# Why does the Fock operator appear just once in the unitary coupled-cluster Hamiltonian, and how does that lead to ADC(2)?

## Question

In unitary coupled cluster one transforms $H=F+V$ with $\sigma=T-T^\dagger$. The Baker–Campbell–Hausdorff series contains $[F,\sigma]$, $[[F,\sigma],\sigma]$ and so on. I am trying to show that it can be rewritten as

$$e^{-\sigma}He^{\sigma}=F+V+[F,\sigma]+\tfrac12[V,\sigma]+\tfrac12[V_R,\sigma]+\dots,$$

with Bernoulli numbers in the remaining terms and no further commutators of $F$. Where have those commutators gone, and what is $V_R$? Why is the excitation matrix Hermitian, and why does it agree at second order with the strict algebraic diagrammatic construction, ADC(2)? How large is the truncation error for a Hubbard dimer as $U/t$ grows?

## Answer

The higher Fock commutators are traded for commutators of the transformed interaction, which is then eliminated by iteration. Problems 1 to 3 derive the expansion, 4 and 5 make the link to ADC(2), and 6 and 7 treat the dimer.

**Conventions.** The spin-orbital basis is finite and orthonormal. The reference $\Phi_0$ is a canonical Hartree–Fock determinant, with every virtual level above every occupied level. Energies are measured from the Hartree–Fock energy, and braces denote normal order with respect to $\Phi_0$:

$$F=\sum_p\epsilon_p\{a_p^\dagger a_p\},\qquad V=\tfrac14\sum_{pqrs}\langle pq\|rs\rangle\{a_p^\dagger a_q^\dagger a_sa_r\}.$$

A pure excitation string $C_\mu$ creates the determinant $\Phi_\mu=C_\mu\Phi_0$, and its rank is its number of particle–hole pairs. These strings commute with one another. The sum of the particle energies minus the sum of the hole energies is $\Delta_\mu>0$. The operator $T=\sum_\mu\theta_\mu C_\mu$ includes all ranks.

Any number-conserving operator, once in normal order, is split as $A=A_N+A_R$. The part $A_N$ collects the pure excitation and pure de-excitation strings. The rest, including the constant, is $A_R$.

A superscript $[n]$ counts commutators with $\sigma$, and a superscript $(n)$ counts orders in $V$. In Problems 1 to 5 all series are formal power series.

### Problem 1. The amplitude equations

*Write $\bar H=e^{-\sigma}He^{\sigma}=F+\bar V$. Find the condition for $\Phi_0$ to be an eigenvector of $\bar H$, and find the $R$ part of $[F,\sigma]$.*

**Solution.** A normal-ordered string that contains a particle or hole annihilator gives zero on $\Phi_0$. Hence $\langle\Phi_\mu|\bar H|\Phi_0\rangle$ is the coefficient of $C_\mu$ in $\bar H$. Since $\sigma^\dagger=-\sigma$, the operator $\bar H$ is Hermitian, and the coefficient of $C_\mu^\dagger$ is the complex conjugate. With $F_N=0$, the eigenvalue equation $\bar H\Phi_0=E_c\Phi_0$ is therefore equivalent to

$$\bar V_N=0.\tag{1}$$

We take the solution for which $e^\sigma\Phi_0$ is the ground state and assume that it grows out of $\Phi_0$ as $V$ is switched on. Then $E_c$ is the correlation energy.

From $[F,C_\mu]=\Delta_\mu C_\mu$ and its adjoint,

$$[F,\sigma]=\sum_\mu\Delta_\mu\left(\theta_\mu C_\mu+\theta_\mu^*C_\mu^\dagger\right),\qquad [F,\sigma]_R=0.\tag{2}$$

### Problem 2. Collapsing the Fock series

*Define $DA=[A,\sigma]$. Find an identity for $\bar V$ that contains $F$ through $DF$ alone.*

**Solution.** The Baker–Campbell–Hausdorff series reads $\bar H=e^D(F+V)$, so

$$\bar V=(e^D-1)F+e^DV.$$

The function that turns $e^D-1$ into $D$ is the generating function of the Bernoulli numbers, with the convention $B_1=-\tfrac12$:

$$B(z)=\frac{z}{e^z-1}=\sum_{n\ge0}\frac{B_n}{n!}z^n=1-\frac z2+\frac{z^2}{12}-\frac{z^4}{720}+\dots$$

Multiplying numerator and denominator by $e^{-z}$ shows that $B(z)e^z=B(-z)$. Applying $B(D)$ to $\bar V$ thus gives

$$B(D)\bar V=DF+B(-D)V.\tag{3}$$

This holds for any $\sigma$. It determines $\bar V$ uniquely, because a power series with constant term 1 is invertible.

### Problem 3. The Bernoulli expansion

*Turn (3) into a recursion, work it out through two commutators, and show that no higher Fock commutator appears.*

**Solution.** Add $[1-B(D)]\bar V$ to both sides of (3). When (1) holds, $\bar V$ may be replaced by $\bar V_R$ on the right. We therefore define an operator $G$, for arbitrary $\sigma$, by

$$G=DF+B(-D)V+[1-B(D)]\,G_R.\tag{4}$$

Since $1-B(D)$ has no constant term, iteration fixes $G$ uniquely. If $\bar V_N=0$, then $\bar V$ solves (4), so $G=\bar V$. Conversely, if $G_N=0$, then $G$ solves (3), and again $G=\bar V$. The amplitude equations can thus be imposed as $G_N=0$, and at their solution $\bar H=F+G$.

Sorting (4) by the number of commutators gives

$$G^{[n]}=\delta_{n1}DF+(-1)^n\frac{B_n}{n!}D^nV-\sum_{k=1}^n\frac{B_k}{k!}D^kG_R^{[n-k]}.$$

The first two members are

$$G^{[0]}=V,\qquad G^{[1]}=DF+\tfrac12DV+\tfrac12DV_R.$$

By (2), $DF$ drops out of $G_R^{[1]}$. Each later member is built from $V$ and the $R$ parts of earlier ones, so none with $n\ge2$ contains $F$. For $n=2$,

$$G^{[2]}=\tfrac1{12}D^2V-\tfrac1{12}D^2V_R+\tfrac12D\left(\tfrac12DV+\tfrac12DV_R\right)_R.$$

With $V-V_R=V_N$, the result is

$$\boxed{\begin{aligned}\bar H={}&F+V+[F,\sigma]+\tfrac12[V,\sigma]+\tfrac12[V_R,\sigma]\\&+\tfrac1{12}[[V_N,\sigma],\sigma]+\tfrac14[[V,\sigma]_R,\sigma]+\tfrac14[[V_R,\sigma]_R,\sigma]+\dots\end{aligned}}\tag{5}$$

Equation (5) rests on two premises: $F$ is diagonal, and $\sigma$ satisfies the amplitude equations.

### Problem 4. The excitation matrix

*Let $M_{\mu\nu}=\langle\Phi_\mu|\bar H-E_c|\Phi_\nu\rangle$. Show that $M$ stays Hermitian when (5) is truncated. Then find its singles block through second order, its singles–doubles block through first order and its doubles block at zeroth order.*

**Solution.** By (1), $\Phi_0$ is decoupled from all excited determinants. Since $\bar H$ has the spectrum of $H$, the eigenvalues of $M$ are the excitation energies.

For Hermitian $A$ we have $[A,\sigma]^\dagger=[-\sigma,A]=[A,\sigma]$. Taking the $N$ or $R$ part also preserves Hermiticity, because the adjoint interchanges pure excitations and pure de-excitations. By induction every $G^{[n]}$ is Hermitian, and so is each of its orders in $V$. With $E_c$ taken as the expectation value of the truncated operator in $\Phi_0$, both kinds of truncation give a Hermitian $M$.

Now expand $\sigma=\sigma^{(1)}+\sigma^{(2)}+\dots$ The $N$ part of $V$ is $W+W^\dagger$, where $W=\sum_KW_KC_K$ and $W_K=\langle\Phi_K|V|\Phi_0\rangle$. Here $K,L$ label doubles, and $I,J$ will label singles. At first order $G^{(1)}=V+[F,\sigma^{(1)}]$, and its $N$ part vanishes for

$$T^{(1)}=-\sum_K\frac{W_K}{\Delta_K}C_K,\qquad G^{(1)}=V_R.$$

At second order, (5) gives

$$G^{(2)}=[F,\sigma^{(2)}]+\tfrac12[V_N,\sigma^{(1)}]+[V_R,\sigma^{(1)}].$$

A term must conserve the rank to contribute between two singles or to the expectation value in $\Phi_0$. The first term changes the rank, by (2). So does the third, because $V_R$ changes it by $0$ or $\pm1$ and $\sigma^{(1)}$ by $\pm2$. The middle term equals

$$\tfrac12[W^\dagger,T^{(1)}]+\tfrac12[T^{(1)\dagger},W].$$

Both $W^\dagger$ and $T^{(1)\dagger}$ annihilate $\Phi_0$ and every single. Also, $V_N$ has no elements between singles or between a single and a double. The three blocks are therefore

$$\begin{aligned}M_{IJ}&=(\Delta_I-E^{(2)})\delta_{IJ}+\langle\Phi_I|V|\Phi_J\rangle+\tfrac12\langle\Phi_I|W^\dagger T^{(1)}+T^{(1)\dagger}W|\Phi_J\rangle,\\M_{IK}&=\langle\Phi_I|V|\Phi_K\rangle,\\M_{KL}&=\Delta_K\delta_{KL},\end{aligned}\tag{6}$$

where $E^{(2)}=-\sum_K|W_K|^2/\Delta_K$ is the second-order Møller–Plesset energy.

### Problem 5. The link to ADC(2)

*Define the intermediate states of ADC as follows. Apply $C_\mu$ to the normalised ground state $\Psi_0$, project out $\Psi_0$ and the intermediate states of lower rank, and orthonormalise symmetrically within each rank. Strict ADC(2) is the matrix of $H-E_c$ in the singles and doubles so obtained, with the block orders of Problem 4. Show that it equals (6).*

**Solution.** Multiply all states by $e^{-\sigma}$. This preserves scalar products, turns $\Psi_0=e^\sigma\Phi_0$ into $\Phi_0$ and replaces $H$ by $\bar H$. The starting vectors become

$$e^{-\sigma}C_\mu e^\sigma\Phi_0=\Phi_\mu+(DC_\mu)\Phi_0+\tfrac12(D^2C_\mu)\Phi_0+\dots$$

Since $C_\mu$ commutes with $T$ and $T^\dagger\Phi_0=0$, the term with one commutator is $T^\dagger\Phi_\mu$.

For a single, $T^\dagger\Phi_I=\theta_I^*\Phi_0$, which the projection removes. In the next term use $D^2C_I=C_I\sigma^2-2\sigma C_I\sigma+\sigma^2C_I$ with $\sigma^{(1)}$ in place of $\sigma$. The pieces with two factors $T^{(1)}$ cancel, leaving at second order

$$\tfrac12(D^2C_I)\Phi_0=Q\Phi_I,\qquad Q=\tfrac12\left(T^{(1)\dagger}T^{(1)}-\langle\Phi_0|T^{(1)\dagger}T^{(1)}|\Phi_0\rangle\right).$$

The operator $Q$ is Hermitian, conserves the rank and is of second order. The projected vectors $(1+Q)\Phi_I$ thus have the overlap matrix $1+2Q$ through second order. Symmetric orthonormalisation multiplies them by its inverse square root, $1-Q$, and returns $\Phi_I$ up to third-order terms.

For a double, the first-order term $T^{(1)\dagger}\Phi_K$ is a multiple of $\Phi_0$ and is projected out. The remaining orthonormalisation changes $\Phi_K$ at second order or higher.

Undoing the rotation, the intermediate states are

$$\tilde\Psi_I=e^\sigma\Phi_I+O(V^3),\qquad\tilde\Psi_K=e^\sigma\Phi_K+O(V^2).$$

The ADC matrix therefore agrees with $M$ through second order in the singles block and through first order in the other two. **The truncation (6) is strict ADC(2), element by element.**

### Problem 6. Summing the expansion for the Hubbard dimer

*Take two electrons with $S_z=0$ in the model*

$$H_{\rm dimer}=-t\sum_{s=\uparrow,\downarrow}\left(c_{1s}^\dagger c_{2s}+c_{2s}^\dagger c_{1s}\right)+U\sum_{l=1,2}n_{l\uparrow}n_{l\downarrow},$$

*with $t>0$, $U>0$ and the restricted Hartree–Fock reference. Put $w=U/2$ and $x=U/4t$. Solve (4) in closed form and find the excitation energies.*

**Solution.** The bonding and antibonding orbitals have energies $w-t$ and $w+t$, and the Hartree–Fock energy is $w-2t$. In these orbitals the on-site repulsion is $w$ times the identity plus $w$ times the operation that moves each electron to the other orbital. It thus couples $\Phi_0$ to the double $\Phi_d$, and the two singles to each other.

The singles combine into a singlet and a triplet, at $2t+w$ and $2t-w$ above the Hartree–Fock energy. They are odd under exchange of the sites, while $\Phi_0$ and $\Phi_d$ are even. Their amplitudes therefore vanish, and we write

$$\sigma=-\frac\varphi2\left(C_d-C_d^\dagger\right).$$

This operator annihilates both singles, so their diagonal elements of $\bar H$ stay at $2t\pm w$ in every truncation.

In the basis $(\Phi_0,\Phi_d)$, with Pauli matrices $X$ and $Z$,

$$F=2t(1-Z),\qquad V=wX,\qquad\sigma=\frac\varphi2\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

The $N$ part of a matrix in this block is its off-diagonal part. The commutators are $DX=-\varphi Z$ and $DZ=\varphi X$, so $D^2=-\varphi^2$ on both matrices. From $B(z)+z/2=(z/2)\coth(z/2)$ it follows that

$$B(\pm D)=b\mp\tfrac12D,\qquad b=\frac\varphi2\cot\frac\varphi2.$$

Both $V$ and all commutators are traceless in this block, so $G=\mathcal EZ+rX$. Here $\mathcal E$ is the expectation value in $\Phi_0$ and $r$ is the residual of the amplitude equation. Equation (4) becomes

$$\mathcal EZ+rX=-2t\varphi X+w\left(bX-\tfrac\varphi2Z\right)+\mathcal E\left[(1-b)Z+\tfrac\varphi2X\right].$$

The $Z$ component gives $\mathcal E=-w\varphi/2b$. Insert this in the $X$ component and use $\cot(\varphi/2)-\tan(\varphi/2)=2\cot\varphi$:

$$\begin{aligned}\mathcal E&=-w\tan\frac\varphi2=-w\left(\frac\varphi2+\frac{\varphi^3}{24}+\frac{\varphi^5}{240}+\dots\right),\\r&=w\varphi\cot\varphi-2t\varphi=w\left(1-\frac{\varphi^2}3-\frac{\varphi^4}{45}-\dots\right)-2t\varphi.\end{aligned}\tag{7}$$

The power of $\varphi$ counts the commutators, and $t$ appears in the single term that comes from $[F,\sigma]$. The coefficient $\tfrac13$ is the sum $\tfrac1{12}+\tfrac14$ from (5), since $V_R=0$ in this block.

Setting $r=0$ gives $\varphi=\arctan x$ for the ground state, and $\mathcal E$ takes the value

$$E_c=-2t\left(\sqrt{1+x^2}-1\right).$$

The singlet, triplet and doubly excited states then have the excitation energies

$$\omega_{S,T}=2t\pm w-E_c=2t\left(\sqrt{1+x^2}\pm x\right),\qquad\omega_d=4t-2E_c=4t\sqrt{1+x^2}.\tag{8}$$

At large $U/t$ the triplet gap $\omega_T$ falls as $4t^2/U$.

### Problem 7. Truncation error at growing $U/t$

*Compare (8) with strict ADC(2), and with (5) cut after $n$ commutators in both the amplitude equation and the matrix. Decide for which $U/t$ each sequence of approximations converges.*

**Solution.** In any truncation the singlet and triplet energies are $2t\pm w-\mathcal E_{\rm trunc}$. They share one error, defined as the approximate value minus (8):

$$\eta=E_c-\mathcal E_{\rm trunc}.$$

**Strict ADC(2).** The first-order amplitude is $\varphi=x$, and $E^{(2)}=-w^2/4t=-tx^2$. The last term of $M_{IJ}$ in (6) vanishes because two electrons admit no triple excitation, and $M_{IK}$ vanishes by parity. Hence

$$\omega_{S,T}^{\rm ADC(2)}=2t\left(1\pm x+\tfrac12x^2\right),\qquad\eta_{\rm ADC}=t\left(\sqrt{1+x^2}-1\right)^2.$$

The error starts as $tx^4/4$ and grows as $tx^2$ at large $x$. The ADC(2) triplet gap has a minimum of $t$ at $U=4t$ and rises beyond it, whereas the gap in (8) decreases monotonically. The double stays at $4t$, which is too low by $2tx^2$ at leading order.

Higher orders in $V$ give higher Taylor polynomials of (8) in $x$. The square root has branch points at $x=\pm i$, so this sequence diverges for $U>4t$.

**Three commutators.** By (7) the amplitude equation is $x(1-\varphi^2/3)=\varphi$. Its positive root and the energy are

$$\varphi_3=\frac{2x}{1+\sqrt{1+4x^2/3}},\qquad\mathcal E_3=-w\left(\frac{\varphi_3}2+\frac{\varphi_3^3}{24}\right).$$

For small $x$, $\varphi_3$ exceeds $\arctan x$ by $x^5/45$. Together with the omitted fifth-power term of $\mathcal E$, this gives

$$\eta_3\simeq wx^5\left(\frac1{90}-\frac1{240}\right)=\frac{tx^6}{72}.$$

For large $x$, $\varphi_3\to\sqrt3$ and $E_c/w\to-1$. The error then grows linearly in $U$, with $\eta_3/U$ tending to $5\sqrt3/16-1/2$, which is 0.0413.

**More commutators.** The series of $\tan(\varphi/2)$ and

$$\varphi\cot\varphi=1-2\sum_{k\ge1}\zeta(2k)\left(\frac\varphi\pi\right)^{2k}$$

both converge for $|\varphi|<\pi$. Every $\varphi$-dependent term of $r$ is negative for $\varphi>0$, so each truncation with $n\ge1$ has one positive root. The untruncated root $\arctan x$ lies below $\pi/2$. Both series converge uniformly around it, and $r$ changes sign there. The truncated roots and energies therefore converge to the untruncated ones at every finite $U/t$.

The table gives the triplet gap (8) and the three errors. For $\eta_5$, the terms displayed in (7) are kept and $r=0$ is solved numerically.

| $U/t$ | $\omega_T/t$ | $\eta_{\rm ADC}/t$ | $\eta_3/t$ | $\eta_5/t$ |
|---|---|---|---|---|
| 2 | 1.24 | 0.0139 | 1.48 × 10⁻⁴ | 2.91 × 10⁻⁶ |
| 4 | 0.828 | 0.172 | 0.00415 | 2.30 × 10⁻⁴ |
| 8 | 0.472 | 1.53 | 0.0481 | 0.00503 |
| 16 | 0.246 | 9.75 | 0.252 | 0.0357 |
| 32 | 0.125 | 49.9 | 0.818 | 0.133 |

In each row the error falls from ADC(2) to three commutators and again to five. Among these rows, it first exceeds the triplet gap itself at $U/t$ = 8 for ADC(2), at 16 for three commutators and at 32 for five. For the dimer, expansion (5) ordered by powers of $V$ passes through strict ADC(2) and diverges beyond $U=4t$. Ordered by commutators, with the amplitude solved for at each level, it converges to (8) at every finite $U/t$.

At what $U/t$ does each truncation error become as large as the triplet gap itself? The plot shows the three errors and the gap $\omega_T$ of (8), in units of $t$, against $U/t$ on logarithmic axes. The rising errors cross the falling gap at $U/t\approx$ 5.9 for strict ADC(2), at 16 for three commutators and at 31 for five, so the two extra commutators postpone the breakdown but do not remove it.

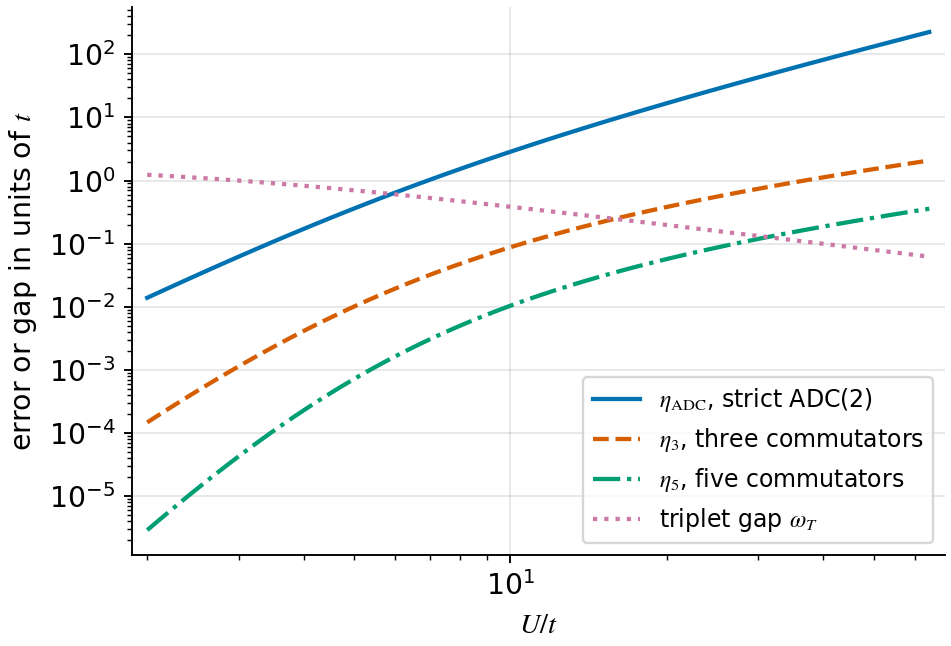

